QUESTION: Does the rule "consumed depth = oxide thickness / Z" survive on a thin silicon column?

I trim silicon in two steps: an oxidant turns the outer silicon into SiO₂, then the oxide is stripped. I need the depth h of silicon that each round consumes. My notes say that an oxide layer of thickness x has consumed h = x/Z, where Z is the oxide volume divided by the consumed silicon volume, both per silicon atom. The surface rises by (Z − 1)h. If the oxide grows as x² = Bt, the consumed depth follows h² = (B/Z²)t.

My structure is a long round column of radius 50 nm, exposed for 600 s. The notes draw a flat surface. Where does flatness enter, and how far off is the rule on my column?

ANSWER

In short: to first order in 1/R, a column of radius R loses more silicon than the flat rule says, by the fraction (2Z − 1)h₀/(6R), where h₀ = √(Bt)/Z is the flat answer. For the model column below that is 5.64 %.

Premises kept throughout: there is no oxide at t = 0, and all silicon atoms stay in the oxide until the strip. The oxidant has a fixed dissolved concentration C* at the outer oxide surface and concentration zero at the silicon, where it reacts at once. Its diffusivity D is constant, and C* is so small compared with the oxidant bound in the oxide that the diffusion profile is steady at each moment. Stress changes none of these quantities. On the column, the oxide expands radially and not along the axis.

Where flatness enters

Let n be the number of oxidant molecules bound per unit volume of oxide. On a flat surface, consuming a depth dh makes an oxide volume Z dh per unit area, which binds nZ dh molecules. They arrive with flux DC*/x, so

nZ dh/dt = DC*/x, with x = Zh.

With B = 2DC*/n this integrates to h² = Bt/Z². One factor Z comes from the oxidant demand, the other from the length of the diffusion path.

Flatness was used twice:

1. In x = Zh, the oxide has the same area as the silicon it replaces.
2. In DC*/x, the flux is the same at every depth in the oxide.

The same balance on a column

Let a = R − h be the radius of the remaining silicon and b the outer radius of the oxide. Volume per unit length gives

b² − a² = Z(R² − a²), so b² = R² + (Z − 1)(2Rh − h²).

Expanding the square root to second order in h,

b − R = (Z − 1)h [1 − Zh/(2R)]
x = b − a = Zh [1 − (Z − 1)h/(2R)].

That repairs the first use of flatness. For the second, the steady concentration between a and b is C* ln(r/a)/ln(b/a). The inward flow per unit length is therefore 2πDC*/ln(b/a). It must supply nZ · 2πa dh/dt, hence

a ln(b/a) dh/dt = B/(2Z).

So the path length x of the flat case is replaced by an effective length L = a ln(b/a). Since b = a + x,

L = a ln(1 + x/a) = x [1 − x/(2a) + …] = x [1 − Zh/(2R) + …].

Inserting x from above and keeping the first correction,

L = Zh [1 − (2Z − 1)h/(2R)].

For Z > 1 both repairs shorten L at a given h. The oxide is thinner because it spreads over a larger circumference, and the oxidant converges on a smaller one.

Now integrate L dh = B dt/(2Z) from h = 0:

h² [1 − (2Z − 1)h/(3R)] = Bt/Z².

Solving for h to the same order,

h = h₀ [1 + (2Z − 1)h₀/(6R)].

The ratio h²/t is then (B/Z²)[1 + (2Z − 1)h₀/(3R)]. It grows with time, so the column has no parabolic constant for consumed depth at this order.

Putting this h into the expressions for x and b − R gives all three corrections, each relative to the flat value at the same time:

consumed depth h: + (2Z − 1)/6 · h₀/R
oxide thickness x: + (2 − Z)/6 · h₀/R
surface rise b − R: − (Z + 1)/6 · h₀/R

The thickness correction vanishes at Z = 2, while the depth correction does not. Near that value, an oxide thickness that agrees with the flat law is no evidence that x/Z is the consumed depth.

How large is it on your column?

I take a model of Si converted to SiO₂ with an assumed volume ratio Z = 2.2 and an assumed B = 0.2 nm²/s. The results belong to this model. With your R = 50 nm and t = 600 s, the flat rule gives h₀ = 4.98 nm and an oxide thickness of 11.0 nm.

To check the truncation, integrate the column equation without expanding it. Write α = a/R and β = b/R. The volume balance gives β dβ = −(Z − 1)α dα, which turns the integral of α ln β into one of β ln β. For Z ≠ 1 the result is

β² ln β/(Z − 1) + α² ln α = Bt/(ZR²),
β² = 1 + (Z − 1)(1 − α²).

Solving this for α numerically gives the last column here:

change from flat value | first correction | full equation
consumed depth | 5.64 % | 5.84 %
oxide thickness | −0.33 % | −0.13 %
surface rise | −5.31 % | −5.11 %

The full equation gives a consumed depth of 5.27 nm. The first correction accounts for more than nine tenths of the shift in depth. The thickness differs from its flat value by less than half a percent in either column, so here a thickness reading would hide the extra silicon loss.

If the strip removes all the oxide and no silicon, the column's diameter falls by 2h = 10.5 nm, against 9.96 nm from the flat rule.

What about a hole instead of a column?

For the wall of a long round hole, the silicon boundary moves outward, a = R + h, and the oxide surface moves inward. The same balances hold with R replaced by −R in the expansions, so the depth correction changes sign: the wall loses less silicon than a flat surface. The full equation also stands, now with α > 1, as long as the hole stays open (β² > 0). For a hole of your column's radius and the same exposure, it gives h = 4.70 nm, a change of −5.51 %.

When can you keep the flat rule?

Set a tolerance f for the relative error in consumed depth. The first correction reaches f at

R = (2Z − 1)h₀/(6f).

For f = 1 % and the exposure above, this radius is 282 nm. Since h₀ grows as √t, four times the exposure doubles it.

How wide must a column be before the flat rule is good enough? The plot shows the relative excess in consumed depth against R, with t = 600 s, Z = 2.2 and B = 0.2 nm²/s held fixed. The excess falls from 5.84 % at your radius to the 1 % tolerance near 282 nm, and the first correction lies slightly below the full equation, most visibly on thin columns.

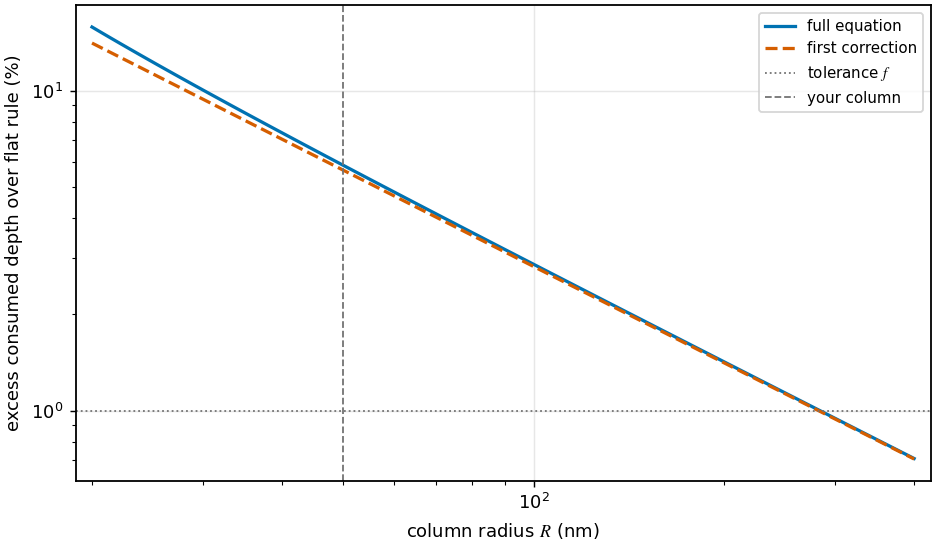

